# Strong and weak confinement limits of Hooke's atom: problems with solutions

Hartree atomic units are used, with energies in hartree (Ha) and lengths in bohr. Hooke's atom consists of two nonrelativistic electrons in an isotropic harmonic well of frequency $\omega>0$:

$$H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2+\tfrac12\omega^2\left(r_1^2+r_2^2\right)+\frac1{r_{12}},\qquad r_{12}=|\mathbf r_1-\mathbf r_2|. \tag{1}$$

Its ground-state energy is $E(\omega)$. By the Perron–Frobenius theorem for Schrödinger operators, the spatial ground state is nondegenerate and can be chosen positive. It is therefore invariant under rotations and under exchange of the electrons, and its spin partner is the singlet.

## Problem 1. Separation and scaling

Separate off the centre-of-mass motion. Then rescale the lengths so that $\omega$ enters $H/\omega$ through a single coupling constant.

**Solution.** Put $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf r=\mathbf r_1-\mathbf r_2$, so that $r=r_{12}$. Then $r_1^2+r_2^2=2R^2+r^2/2$ and $\nabla_1^2+\nabla_2^2=\tfrac12\nabla_R^2+2\nabla_r^2$, and

$$H=\left(-\tfrac14\nabla_R^2+\omega^2R^2\right)+H_{\rm rel},\qquad H_{\rm rel}=-\nabla_r^2+U(r),\qquad U(r)=\frac{\omega^2r^2}{4}+\frac1r. \tag{2}$$

The bracket is an oscillator of mass 2 and frequency $\omega$, with lowest energy $3\omega/2$. If $\varepsilon$ is the lowest eigenvalue of $H_{\rm rel}$,

$$E=\tfrac32\omega+\varepsilon. \tag{3}$$

Now set $\mathbf x_i=\sqrt\omega\,\mathbf r_i$ and define the unit oscillator $h(\mathbf x)=-\tfrac12\nabla_x^2+\tfrac12x^2$. Equation (1) becomes

$$\frac H\omega=h(\mathbf x_1)+h(\mathbf x_2)+\frac{\lambda}{|\mathbf x_1-\mathbf x_2|},\qquad \lambda=\omega^{-1/2}. \tag{4}$$

In the relative problem the substitution $\boldsymbol\rho=\sqrt{\omega/2}\,\mathbf r$ gives

$$\frac{H_{\rm rel}}{\omega}=h(\boldsymbol\rho)+\frac{\lambda}{\sqrt2\,\rho}. \tag{5}$$

Strong confinement thus means weak coupling, and weak confinement means strong coupling.

## Problem 2. A family of matrix elements

The normalised s states of $h$ have energies $2k+\tfrac32$, with $k=0,1,2,\dots$, and read

$$\phi_k(x)=N_kL_k^{1/2}(x^2)\,e^{-x^2/2},\qquad N_k^2=\frac{k!}{2\pi\,\Gamma(k+\frac32)},\qquad N_k>0.$$

The Laguerre polynomials obey, for $\sigma>0$,

$$\int_0^\infty y^{1/2}L_k^{1/2}(y)\,e^{-\sigma y}\,dy=\frac{\Gamma(k+\frac32)}{k!}\,\frac{(\sigma-1)^k}{\sigma^{k+3/2}}.$$

Find $M_k(\beta)=\langle\phi_k|\operatorname{erf}(\beta x)/x|\phi_0\rangle$ for $\beta>0$, including the Coulomb limit $\beta\to\infty$.

**Solution.** Write the potential as a superposition of Gaussians,

$$\frac{\operatorname{erf}(\beta x)}{x}=\frac2{\sqrt\pi}\int_0^\beta e^{-t^2x^2}\,dt.$$

With $y=x^2$ the volume element is $2\pi y^{1/2}dy$. The given integral with $\sigma=1+t^2$ yields

$$\langle\phi_k|e^{-t^2x^2}|\phi_0\rangle=\sqrt{(2k+1)a_k}\;\frac{t^{2k}}{(1+t^2)^{k+3/2}},\qquad a_k=\frac1{4^k}\binom{2k}{k},$$

where $\Gamma(k+\tfrac32)/[k!\,\Gamma(\tfrac32)]=(2k+1)a_k$ was used. Substitute $z=t/\sqrt{1+t^2}$, for which $dz=(1+t^2)^{-3/2}dt$. The integral over $t$ becomes $\int z^{2k}dz$, and

$$M_k(\beta)=\frac2{\sqrt\pi}\sqrt{\frac{a_k}{2k+1}}\left(\frac{\beta}{\sqrt{1+\beta^2}}\right)^{2k+1}. \tag{6}$$

For $\beta\to\infty$ the potential is $1/x$ and the last factor is 1. For $\beta=1$ the last factor is $2^{-k-1/2}$.

## Problem 3. A series

For $0<w\le1$, evaluate

$$S(w)=\sum_{k=1}^\infty\frac{a_k\,w^{2k}}{k(2k+1)},$$

and give $S(1)$ and $S(\tfrac12)$.

**Solution.** The binomial series gives $\sum_{k\ge1}a_kt^{2k}=(1-t^2)^{-1/2}-1$ for $|t|<1$. Partial fractions give

$$\frac{w^{2k}}{k(2k+1)}=w^{2k}\left(\frac1k-\frac2{2k+1}\right)=2\int_0^w\left(\frac1t-\frac1w\right)t^{2k}\,dt.$$

All integrands are nonnegative, so the sum and the integral may be interchanged:

$$S(w)=2\int_0^w\left(\frac1t-\frac1w\right)\left(\frac1{\sqrt{1-t^2}}-1\right)dt.$$

The second bracket has the antiderivative $\arcsin t-t$. Divided by $t$, it has the antiderivative $-\ln(1+\sqrt{1-t^2})$. Hence

$$S(w)=2\ln\frac{2}{1+\sqrt{1-w^2}}+2-\frac{2\arcsin w}{w}. \tag{7}$$

With $4/(2+\sqrt3)=8-4\sqrt3$, the two values are

$$S(1)=2\ln2+2-\pi,\qquad S(\tfrac12)=2\ln(8-4\sqrt3)+2-\frac{2\pi}3. \tag{8}$$

## Problem 4. The energy under strong confinement

Find $E(\omega)$ for large $\omega$, up to and including the term independent of $\omega$.

**Solution.** The lowest level of $h$ is isolated and nondegenerate, and Hardy's inequality makes $1/\rho$ relatively bounded with respect to $h$. By Kato's perturbation theory, the lowest eigenvalue of (5) is then a convergent power series for sufficiently small $\lambda$. With (3),

$$\frac E\omega=3+E_1\lambda+E_2\lambda^2+O(\lambda^3).$$

The first-order coefficient follows from (6) with $k=0$:

$$E_1=\frac{M_0(\infty)}{\sqrt2}=\sqrt{\frac2\pi}.$$

The perturbation is spherically symmetric, so the second-order sum runs over the s states. Their excitation energies are $2k$, and

$$E_2=-\sum_{k=1}^\infty\frac{M_k(\infty)^2/2}{2k}=-\frac1\pi\sum_{k=1}^\infty\frac{a_k}{k(2k+1)}=-\frac{S(1)}\pi.$$

Insert (8), multiply by $\omega$ and use $\lambda^2\omega=1$:

$$\boxed{E=3\omega+\sqrt{\frac{2\omega}\pi}-\frac2\pi\left(1-\frac\pi2+\ln2\right)+O(\omega^{-1/2})} \tag{9}$$

The constant term is $E_2$ = -0.07789 Ha.

## Problem 5. The correlation energy under strong confinement

The Kohn–Sham determinant $\Phi$ has the ground-state density $n$ and consists of the doubly occupied orbital $\phi=\sqrt{n/2}$. The correlation energy is defined as

$$E_c=E-\langle\Phi|H|\Phi\rangle.$$

Taking $\phi$ to have an expansion in powers of $\lambda$ in the scaled coordinates of (4), find the limit of $E_c$ as $\omega\to\infty$. Show that the restricted Hartree–Fock determinant, under the same premise, gives the same limit.

**Solution.** *The orbital to first order.* At $\lambda=0$ the wave function is $\phi_0(x_1)\phi_0(x_2)$. By Poisson's equation, the density $\phi_0^2=\pi^{-3/2}e^{-x^2}$ of one electron produces the potential $v(x)=\operatorname{erf}(x)/x$. The interaction therefore couples the unperturbed state to $\phi_k(x_1)\phi_0(x_2)$, and to its mirror image under exchange, with the element

$$v_k=\langle\phi_k|v|\phi_0\rangle=M_k(1),\qquad v_k^2=\frac2\pi\,\frac{a_k}{(2k+1)\,4^k}.$$

Because $v$ is spherical, single excitations of nonzero angular momentum have a vanishing element. The first-order correction to the wave function is thus

$$\chi(x_1)\phi_0(x_2)+\phi_0(x_1)\chi(x_2)+\text{double excitations},\qquad \chi=-\sum_{k=1}^\infty\frac{v_k}{2k}\,\phi_k.$$

In the first-order density this correction is multiplied by $\phi_0(x_1)\phi_0(x_2)$ and integrated over $\mathbf x_2$. Orthogonality removes the second term and the double excitations. What remains is $n=2\phi_0^2+4\lambda\phi_0\chi+O(\lambda^2)$, so that

$$\phi=\phi_0+\lambda\chi+O(\lambda^2). \tag{10}$$

*The energy of the determinant.* For any normalised real orbital occupied twice, (4) gives

$$D[\phi]=\frac{\langle\Phi|H|\Phi\rangle}{\omega}=3+2\langle\phi|h-\tfrac32|\phi\rangle+\lambda\iint\frac{\phi(x_1)^2\,\phi(x_2)^2}{|\mathbf x_1-\mathbf x_2|}\,d^3x_1\,d^3x_2.$$

Insert $\phi=\phi_0+\lambda\sum_{k\ge1}c_k\phi_k+O(\lambda^2)$. Since $(h-\tfrac32)\phi_0=0$, the second-order part of the orbital does not contribute at order $\lambda^2$. Each of the four orbital factors in the double integral contributes $\lambda\sum_kc_kv_k$ to it. Therefore

$$D=3+v_0\lambda+D_2\lambda^2+O(\lambda^3),\qquad D_2=\sum_{k=1}^\infty\left(4k\,c_k^2+4c_kv_k\right). \tag{11}$$

Here $v_0=\sqrt{2/\pi}=E_1$, so the terms of order $\omega$ and $\sqrt\omega$ cancel in $E_c$. By (10), $c_k=-v_k/(2k)$, and

$$D_2=-\sum_{k=1}^\infty\frac{v_k^2}{k}=-\frac2\pi S(\tfrac12)=\frac43-\frac4\pi\left[1+\ln(8-4\sqrt3)\right].$$

This contributes -0.02819 Ha to the energy of the determinant.

*The limit.* We have $E_c=E_2-D_2+O(\omega^{-1/2})$. Combining the logarithms with $(8-4\sqrt3)^2/2=8(7-4\sqrt3)$ gives

$$\boxed{\lim_{\omega\to\infty}E_c=-\frac13+\frac2\pi\left[1+\ln\left(8\,(7-4\sqrt3)\right)\right]} \tag{12}$$

The value is -0.0497 Ha. The correlation energy stays finite while the total energy grows without bound.

The restricted Hartree–Fock orbital minimises $D$. Each term of $D_2$ in (11) is smallest at $c_k=-v_k/(2k)$, which is the Kohn–Sham coefficient. The two determinants thus share $D_2$, and (12) holds for either reference.

## Problem 6. The energy under weak confinement

Expand $U(r)$ about its minimum $r_0$. Find the two leading terms of $E$ for small $\omega$, and identify the small parameter.

**Solution.** For an s state $\psi(r)$ of $H_{\rm rel}$, the function $u=r\psi$ obeys $-u''+Uu=\varepsilon u$ with $u(0)=0$. The condition $U'=\omega^2r/2-1/r^2=0$ has one positive root:

$$\boxed{r_0=\left(\frac2{\omega^2}\right)^{1/3}} \tag{13}$$

There the trap term of $U$ equals $1/(2r_0)$, half the Coulomb term. Hence

$$U(r_0)=\frac3{2r_0}=\frac32\left(\frac{\omega^2}2\right)^{1/3},\qquad U''(r_0)=\frac{\omega^2}2+\frac2{r_0^3}=\frac32\omega^2.$$

The reduced mass is $\tfrac12$, so the separation vibrates with the frequency $\Omega=\sqrt{2U''(r_0)}=\sqrt3\,\omega$. Introduce a length $\ell$, a coordinate $q$ and a ratio $\eta$ by

$$\ell=\Omega^{-1/2},\qquad r=r_0+\ell q,\qquad \eta=\frac\ell{r_0},\qquad \eta^2=\frac{\omega^{1/3}}{2^{2/3}\sqrt3}. \tag{14}$$

The cubic and higher terms of $U$ come from the geometric series of $1/r=1/[r_0(1+\eta q)]$. From $\Omega^2=6/r_0^3$ we get $1/r_0=\Omega/(6\eta^2)$, and the radial operator takes the form

$$-\frac{d^2}{dr^2}+U=U(r_0)+\Omega\left[-\frac{d^2}{dq^2}+\frac{q^2}4-\frac\eta6q^3+\frac{\eta^2}6q^4-\dots\right]. \tag{15}$$

The small parameter is $\eta$, which tends to zero as $\omega^{1/6}$. At $\eta=0$ the bracket has the lowest eigenvalue $\tfrac12$, with eigenfunction proportional to $e^{-q^2/4}$ and $\langle q^2\rangle=1$. The boundary $r=0$ lies at $q=-1/\eta$, where this Gaussian equals $e^{-1/(4\eta^2)}$ and vanishes faster than any power of $\eta$. In an asymptotic expansion in powers of $\eta$, the coordinate $q$ therefore ranges over the whole line.

Adding $U(r_0)$, the zero-point energy $\Omega/2$ and the centre-of-mass energy $3\omega/2$ gives

$$\boxed{E=\frac32\left(\frac{\omega^2}2\right)^{1/3}+\frac{3+\sqrt3}2\,\omega+\dots} \tag{16}$$

To leading order the standard deviation of $r_{12}$ is $\ell$. Its ratio to $r_0$ is $\eta$, so the distribution of $r_{12}/r_0$ concentrates at 1 as $\omega\to0$.

## Problem 7. The first anharmonic correction

Find the next term of (16) and the leading correction to the mean separation $\langle r_{12}\rangle$.

**Solution.** Let $|m\rangle$ be the eigenstates of $-d^2/dq^2+q^2/4$, with energies $m+\tfrac12$. They satisfy $q|m\rangle=\sqrt m\,|m-1\rangle+\sqrt{m+1}\,|m+1\rangle$, from which

$$q^3|0\rangle=3|1\rangle+\sqrt6\,|3\rangle,\qquad \langle0|q^4|0\rangle=3.$$

The cubic term of (15) has zero expectation value. At order $\eta^2$, the quartic term contributes in first order and the cubic term in second order:

$$\Delta\varepsilon=\Omega\eta^2\left[\frac36-\frac1{36}\left(\frac91+\frac63\right)\right]=\frac7{36}\,\Omega\eta^2=\frac7{36\,r_0^2}.$$

The bracket in (15) is unchanged when $q$ and $\eta$ both change sign, so odd powers of $\eta$ are absent from its eigenvalue. The next contribution is of order $\Omega\eta^4\propto\omega^{5/3}$, and

$$E=\frac32\left(\frac{\omega^2}2\right)^{1/3}+\frac{3+\sqrt3}2\,\omega+\frac7{36}\left(\frac{\omega^2}2\right)^{2/3}+O(\omega^{5/3}). \tag{17}$$

To first order in $\eta$ the ground state is

$$|0\rangle+\frac\eta6\left(3|1\rangle+\frac{\sqrt6}3|3\rangle\right).$$

Since $\langle0|q|1\rangle=1$ and $\langle0|q|3\rangle=0$, it gives $\langle q\rangle=\eta$. The same symmetry makes $\langle q\rangle$ odd in $\eta$, so

$$\langle r_{12}\rangle=r_0\left[1+\eta^2+O(\eta^4)\right]. \tag{18}$$

## Problem 8. A ground state in closed form

Find the frequency at which $H_{\rm rel}$ has an eigenfunction $\psi=P(r)\,e^{-\omega r^2/4}$ with $P$ a polynomial of degree two. Show that it is the ground state, and give $E$.

**Solution.** Substitution into $H_{\rm rel}\psi=\varepsilon\psi$ gives

$$-P''-\frac2rP'+\omega rP'+\left(\tfrac32\omega-\varepsilon\right)P+\frac Pr=0.$$

Write $P=\sum_jp_jr^j$ with $p_0=1$. The coefficient of $1/r$ requires $p_1=\tfrac12$. The coefficient of $r^j$, for $j\ge0$, requires

$$(j+2)(j+3)\,p_{j+2}=p_{j+1}+\left[\left(j+\tfrac32\right)\omega-\varepsilon\right]p_j.$$

For degree two, $p_2\ne0$ and all higher coefficients vanish. Three conditions remain:

- $j=2$ gives $\varepsilon=\tfrac72\omega$.
- $j=1$ gives $0=p_2-\omega p_1$, so $p_2=\omega/2$.
- $j=0$ gives $6p_2=\tfrac12-2\omega$.

The last two together give $3\omega=\tfrac12-2\omega$, that is $\omega=\tfrac1{10}$. The eigenfunction is

$$\psi(r)=\left(1+\frac r2+\frac{r^2}{20}\right)e^{-r^2/40}. \tag{19}$$

It is positive everywhere, so it cannot be orthogonal to the positive ground state and must be that state. By (3),

$$E=\tfrac32\omega+\tfrac72\omega=5\omega=\tfrac12\ \text{Ha}.$$

## Problem 9. Both limits at $\omega=1/10$

Evaluate the expansion parameters and the successive partial sums of (9) and (17) at $\omega=\tfrac1{10}$, and compare them with $E=\tfrac12$ Ha. Test (13) and (18) against the wave function (19).

**Solution.** The parameters are $\lambda$ = 3.16 and $\eta$ = 0.411. The premise $\lambda\ll1$ of the strong-confinement expansion is not met, whereas $\eta$ is below 1. The partial sums follow, with the deviation defined as $(E_{\rm sum}-E)/E$.

| Expansion | Last term kept | Partial sum (Ha) | Deviation (%) |
|---|---|---|---|
| Strong, (9) | $\omega$ | 0.3000 | -40.0 |
| Strong, (9) | $\omega^{1/2}$ | 0.5523 | 10.5 |
| Strong, (9) | constant | 0.4744 | -5.1 |
| Weak, (17) | $\omega^{2/3}$ | 0.2565 | -48.7 |
| Weak, (17) | $\omega$ | 0.4931 | -1.38 |
| Weak, (17) | $\omega^{4/3}$ | 0.4988 | -0.24 |

The two-term strong-confinement sum is the expectation value of $H$ in the noninteracting ground state, so the variational principle places it above $\tfrac12$ Ha. Adding $E_2$ carries the sum below $\tfrac12$ Ha.

The minimum of $U$ lies at $r_0$ = 5.85 bohr, and the vibrational width is $\ell$ = 2.40 bohr. Equation (18) raises the estimate of the mean separation to 6.84 bohr. The wave function (19) gives

$$\langle r_{12}\rangle=\frac{\int_0^\infty r^3\psi^2\,dr}{\int_0^\infty r^2\psi^2\,dr},$$

which equals 6.94 bohr. The term $r_0\eta^2$ thus accounts for 90 % of the displacement of the mean from $r_0$.

At $\omega=\tfrac1{10}$ the two-term weak-confinement formula (16) falls short of $E=\tfrac12$ Ha by 0.0069 Ha. It is closer than the three-term strong-confinement formula (9), which falls short by 0.0256 Ha. The anharmonic term in (17) reduces the shortfall to 0.0012 Ha.

Each expansion improves towards its own limit, and the errors of the three-term formulas (9) and (17) cross near $\omega$ = 0.43, so $\omega=\tfrac1{10}$ lies on the weak-confinement side. The figure shows the magnitude of the relative deviation of (9), (16) and (17) from $E$ as a function of $\omega$. Here $E$ is computed variationally from $\psi=P(r)\,e^{-\omega r^2/4}$ with $P$ of degree five, a form that includes the exact state (19) at $\omega=\tfrac1{10}$.

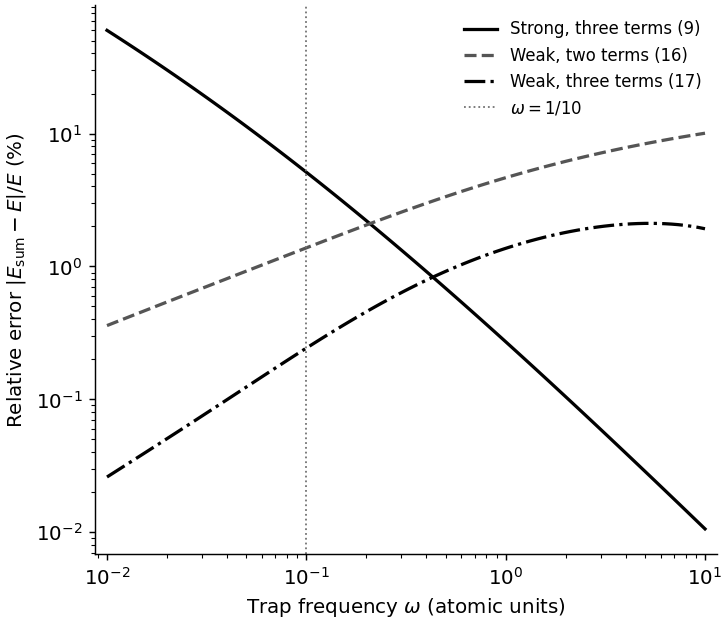

